# Surface ligand balance for metal uptake

## Statement

A precursor ML$_n$ reacts with a hydroxylated surface that carries no ligands L at the start of the metal pulse. After the pulse and purge, let

- $c_M$ be the net number of metal atoms gained per area,
- $c_L$ be the number of ligands per area that remain on the surface,
- $c_H$ be the net number of ligands per area that left as HL, with the hydrogen taken from the surface.

Then

$$
c_M=\frac{c_L+c_H}{n}.
$$

If the surface can hold at most $c_{L,\max}$ ligands per area, then at a given $c_H$

$$
c_M\le\frac{c_{L,\max}+c_H}{n},
$$

with equality exactly when $c_L=c_{L,\max}$.

If the surface starts with $c_{OH}$ hydrogen atoms per area, all of them in hydroxyl groups, and no hydrogen is supplied during the pulse, then $c_H\le c_{OH}$. This gives a bound that needs no knowledge of how much HL left:

$$
c_M\le\frac{c_{L,\max}+c_{OH}}{n}.
$$

For HfCl$_4$ on hydroxylated hafnia, M is Hf, L is Cl, HL is HCl and $n=4$:

$$
c_{Hf}=\frac{c_{Cl}+c_H}{4}.
$$

## Conventions

All densities refer to the same area $A$. They may be taken per projected area or per true surface area, provided that one choice is kept throughout.

The surface region is the part of the solid, with everything bound to it, whose composition can change during the pulse. Its lower boundary lies in unchanged oxide. Its upper boundary lies above the outermost bound atoms, so that free gas is outside. A ligand inside the region counts in $c_L$ whether it sits on the metal atom that brought it or has moved to a neighbouring one.

The word "net" means departures minus returns for HL, and arrivals minus departures for metal. An HL molecule that leaves and later reacts back into the surface therefore adds nothing to $c_H$.

On hafnia, a step in which one HfCl$_4$ molecule reacts with $k$ hydroxyl groups reads

$$
k\,(\mathrm{surface{-}OH})+\mathrm{HfCl_4}
\longrightarrow
(\mathrm{surface{-}O})_k\mathrm{HfCl}_{4-k}+k\,\mathrm{HCl}.
$$

The case $k=0$ is binding without release of HCl. The balance does not require that all molecules react with the same $k$.

## First derivation: conservation of ligands in time

This route follows the ligands across the upper boundary of the surface region.

Let $m(t)$ be the density of metal gained since the start of the pulse, and $\ell(t)$ the density of ligands in the region. Let $j_{in}(t)$ be the number of ML$_n$ molecules that bind per area and time, $j_{out}(t)$ the number that desorb again as ML$_n$, and $j_H(t)$ the net number of HL molecules that leave per area and time.

**Metal.** Each binding molecule brings one metal atom, and each desorbing one removes one:

$$
\frac{dm}{dt}=j_{in}-j_{out}.
$$

**Ligands.** Each binding molecule brings $n$ ligands, each desorbing one removes $n$, and each HL removes one:

$$
\frac{d\ell}{dt}=n\,(j_{in}-j_{out})-j_H.
$$

Movement of ligands between surface sites does not appear, because it crosses no boundary. Departure of water does not appear either, because water contains no L.

**Elimination of the precursor fluxes.** Substituting the first equation into the second gives

$$
\frac{d\ell}{dt}=n\frac{dm}{dt}-j_H .
$$

**Integration.** Integrate from the start, where $m=0$ and $\ell=0$, to the end of the purge at time $t_f$. By definition $m(t_f)=c_M$, $\ell(t_f)=c_L$ and

$$
\int_0^{t_f}j_H\,dt=c_H .
$$

Hence

$$
c_L=n\,c_M-c_H,
\qquad\text{so}\qquad
c_M=\frac{c_L+c_H}{n}.
$$

No rate law was used. The upper limit of integration is also free, so the balance holds at every time $t$ if the three densities are taken at that time. Saturation fixes the values of the densities, not the relation between them.

**The bound.** With $c_H$ fixed, the right-hand side increases with $c_L$ at the slope $1/n$. Replacing $c_L$ by its largest value $c_{L,\max}$ gives the stated bound. The difference between the bound and the uptake is

$$
\frac{c_{L,\max}+c_H}{n}-c_M=\frac{c_{L,\max}-c_L}{n}\ge 0,
$$

which vanishes exactly when the ligand layer is full.

### A solvable case with desorption

A purge with competing reaction and desorption shows how the net quantities work. At $t=0$ let the surface hold $s_0$ intact ML$_n$ molecules per area. No more arrive. Each molecule desorbs at rate constant $k_d$, or loses one ligand as HL at rate constant $k_r$ and is then fixed. Hydroxyl groups are taken as abundant enough for $k_r$ to stay constant.

With $K=k_r+k_d$, the density of intact molecules is

$$
s(t)=s_0e^{-Kt}.
$$

Up to time $\tau$, the density of HL that has left and the density of ML$_n$ that has desorbed are

$$
c_H=\int_0^\tau k_r s\,dt=\frac{k_r s_0}{K}\left(1-e^{-K\tau}\right),
\qquad
c_d=\int_0^\tau k_d s\,dt=\frac{k_d s_0}{K}\left(1-e^{-K\tau}\right).
$$

The metal still present is $c_M=s_0-c_d$. The ligands still present are $n$ on each intact molecule and $n-1$ on each fixed one:

$$
c_L=n s_0e^{-K\tau}+(n-1)c_H .
$$

Adding $c_H$ gives

$$
c_L+c_H=n\left(s_0e^{-K\tau}+c_H\right)=n\,(s_0-c_d)=n\,c_M ,
$$

where the middle step uses $c_H+c_d=s_0(1-e^{-K\tau})$. Desorbed molecules thus drop out of both sides. Had $c_M$ been taken as the gross number $s_0$ that first bound, the two sides would differ by $n\,c_d$.

## Second derivation: oxidation numbers and neutrality

This route compares the solid before and after the pulse. It does not follow the ligands through the gas. Its tools are the oxidation numbers of the atoms in the surface region and the hydrogen that the region loses.

**Oxidation numbers.** Assign $+n$ to M, $-1$ to L, $+1$ to H and $-2$ to O. For hafnia with chloride ligands these are $+4$ for Hf, $-1$ for Cl, $+1$ for H and $-2$ for O. The sum of the oxidation numbers in a region equals its net charge in units of the elementary charge. For a neutral region the sum is zero.

**Change of composition.** Let $c_W$ be the number of water molecules per area that leave during the pulse, for instance by condensation of two hydroxyl groups. Hydrogen leaves in HL and in water, and oxygen leaves in water. The changes per area are

$$
\Delta c(\mathrm M)=c_M,\qquad
\Delta c(\mathrm L)=c_L,
$$

$$
\Delta c(\mathrm H)=-(c_H+2c_W),\qquad
\Delta c(\mathrm O)=-c_W .
$$

The term $c_H$ enters here as a count of hydrogen: one HL molecule removes one hydrogen atom from the surface.

**Neutrality.** The region is neutral before the pulse and after the purge. The oxidation numbers of the atoms gained, minus those of the atoms lost, therefore add up to zero:

$$
n\,c_M-c_L-(c_H+2c_W)+2c_W=0 .
$$

The water terms cancel, and

$$
n\,c_M=c_L+c_H,
\qquad\text{so}\qquad
c_M=\frac{c_L+c_H}{n}.
$$

In this view the metal brings a positive charge number $n$. It is compensated in two ways: by ligands that stay, each with $-1$, and by hydrogen that leaves, each taking away $+1$. Oxygen that has lost its hydrogen is then available to compensate the metal.

**The bound.** Solving the neutrality condition for the retained ligands gives $c_L=n\,c_M-c_H$. The layer can hold this number only if

$$
n\,c_M-c_H\le c_{L,\max},
$$

which rearranges to

$$
c_M\le\frac{c_{L,\max}+c_H}{n}.
$$

Metal beyond this limit would carry a positive charge number that neither the departed hydrogen nor a full ligand layer could compensate.

### A patch of hafnia

Take a neutral patch with $q$ hafnium atoms and $x$ hydrogen atoms. Neutrality fixes its oxygen number at $(4q+x)/2$. Two HfCl$_4$ molecules bind, three HCl molecules leave, and one water molecule leaves. The patch then contains

- $q+2$ hafnium atoms,
- $8-3=5$ chlorine atoms,
- $x-3-2=x-5$ hydrogen atoms,
- $(4q+x)/2-1$ oxygen atoms.

The sum of the oxidation numbers is

$$
4(q+2)-5+(x-5)-2\left(\frac{4q+x}{2}-1\right)=0 .
$$

The balance gives the same metal uptake: $(5+3)/4=2$ hafnium atoms.

## What each route assumes

| Premise | Ligand conservation | Neutrality |
|---|---|---|
| No L on the surface at the start | needed | needed |
| L leaves in HL or ML$_n$ alone | needed | not used |
| Metal enters and leaves as ML$_n$ | needed | not used |
| Fixed oxidation numbers | not used | needed |
| Region neutral before and after | not used | needed |
| H leaves in HL or water alone | not used | needed |
| O leaves in water alone | not used | needed |

Both routes also use one common area for all densities. The bound adds the premise that $c_{L,\max}$ is a true upper limit for the ligands in the region. The second bound adds $c_H\le c_{OH}$, which rests on conservation of hydrogen.

The different premises show what changes when one of them is dropped.

**Ligands on the surface at the start.** If an incomplete preceding step left $c_{L,0}$ ligands per area, the first route integrates from $\ell(0)=c_{L,0}$, and the second uses $\Delta c(\mathrm L)=c_L-c_{L,0}$. Both give

$$
c_M=\frac{c_L-c_{L,0}+c_H}{n}.
$$

At given $c_L$ and $c_H$, each leftover ligand lowers the inferred metal uptake by $1/n$.

**Ligands that leave without hydrogen.** Let $c_X$ ligands per area leave in another form, such as L$_2$, with the other premises of the first route kept. The ligand count becomes

$$
n\,c_M=c_L+c_H+c_X .
$$

In the second route, let the oxidation numbers of the metal atoms in the region fall by a total of $r$ per area. Neutrality then reads

$$
n\,c_M-r-c_L-c_H=0 .
$$

If both descriptions apply to the same surface, $r=c_X$: each ligand that leaves without hydrogen lowers the total oxidation number of the metal by one.

## Use for HfCl$_4$ on hafnia

### Uptake from two readings

Consider a model experiment at 300 °C. A hydroxylated hafnia sample of area $A=$ 1 m² is exposed to HfCl$_4$ in a closed vessel of gas volume $V=$ 1000 cm³, all at the absolute temperature $T$, with 0 °C at 273.15 K. At saturation the partial pressure of HCl is $p=$ 20 Pa. After evacuation the sample has gained $\Delta m=$ 1.1 mg. These readings are made up for the exercise.

The premises are that HCl is an ideal gas, that all released HCl is in the gas when $p$ is read, that no water leaves the sample, and that evacuation removes no further bound species. Then

$$
c_H=\frac{pV}{k_BTA}.
$$

The sample gains HfCl$_4$ and loses HCl, so

$$
\frac{\Delta m}{A}=c_{Hf}\,m_{HfCl_4}-c_H\,m_{HCl},
\qquad
c_{Hf}=\frac{\Delta m/A+c_H\,m_{HCl}}{m_{HfCl_4}} .
$$

The atomic masses are 178.49 amu for Hf, 35.45 amu for Cl and 1.008 amu for H. The results are

- $c_H=$ 2.53 nm⁻²,
- $c_{Hf}=$ 2.36 nm⁻²,
- $c_{Cl}=4c_{Hf}-c_H=$ 6.90 nm⁻².

The ligand balance thus supplies the retained chlorine without a separate chlorine reading. Dividing the retained chlorine alone by four would give 1.72 nm⁻² for the metal, too low by $c_H/4=$ 0.632 nm⁻².

### The packing bound

As a model of the full ligand layer, let the chlorine ligands be equal, non-overlapping discs in one plane, with an assumed diameter $d=$ 0.35 nm. By Thue's theorem the densest arrangement in an extended plane is hexagonal. Its cell is spanned by two vectors of length $d$ at an angle of 60° and holds one disc, so

$$
c_{L,\max}=\frac{1}{d^2\sin 60^\circ}=\frac{2}{\sqrt3\,d^2} .
$$

This gives 9.43 nm⁻². With the $c_H$ found above, the uptake cannot exceed 2.99 nm⁻² in this model. With an assumed initial hydroxyl density $c_{OH}=$ 3 nm⁻², the bound for complete use of the hydrogen is 3.11 nm⁻². The uptake from the readings lies below both.

The hafnium uptake $c_{Hf}$ is plotted against the released HCl $c_H$ for a full chlorine layer with $d=$ 0.35 nm and for a surface that retains no chlorine. The point from the readings lies between these two parallel lines, closer to the full layer. The vertical line marks the assumed $c_{OH}=$ 3 nm⁻², where the upper line reaches the bound for complete use of the hydrogen.

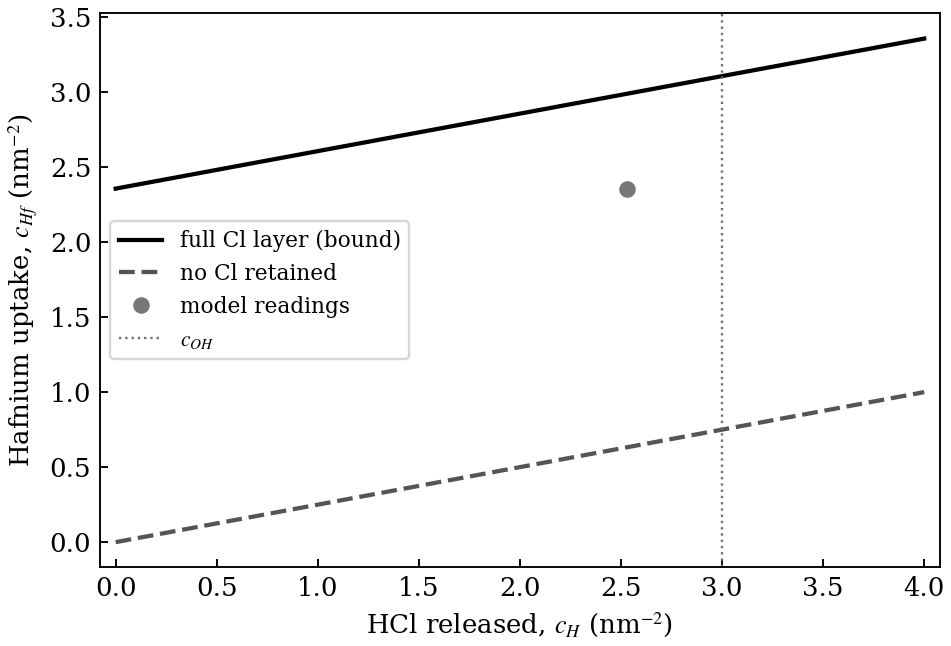

### Hydrogen needed for a full layer

Let $\eta=c_H/c_M$ be the mean number of ligands lost as HL per metal atom retained. The balance becomes $n\,c_M=c_L+\eta\,c_M$, hence for $\eta<n$

$$
c_M=\frac{c_L}{n-\eta},\qquad c_H=\frac{\eta\,c_L}{n-\eta}.
$$

For a full chlorine layer of the disc model:

| $\eta$ | Cl retained per Hf | $c_{Hf}$ (nm⁻²) | $c_H$ needed (nm⁻²) |
|---|---|---|---|
| 0 | 4 | 2.36 | 0 |
| 1 | 3 | 3.14 | 3.14 |
| 2 | 2 | 4.71 | 9.43 |
| 3 | 1 | 9.43 | 28.3 |

The assumed hydroxyl density is below the hydrogen needed at $\eta=1$. A full layer that has used all of this hydrogen has

$$
\eta=\frac{n\,c_{OH}}{c_{L,\max}+c_{OH}},
$$

which is 0.966. In this model, a full layer therefore keeps more than three chlorine ligands per hafnium atom on average.

### From uptake to growth per cycle

Suppose that the following water pulse replaces all chlorine and removes no hafnium, and that each cycle repeats the same uptake. If the film contains $N_{Hf}$ hafnium atoms per volume, the thickness gained per cycle is

$$
g=\frac{c_{Hf}}{N_{Hf}}=\frac{c_{Cl}+c_H}{4N_{Hf}} .
$$

For an assumed $N_{Hf}=$ 27 nm⁻³, the model readings give $g=$ 0.0873 nm. The packing bound with complete use of the hydroxyl hydrogen gives $g\le$ 0.115 nm.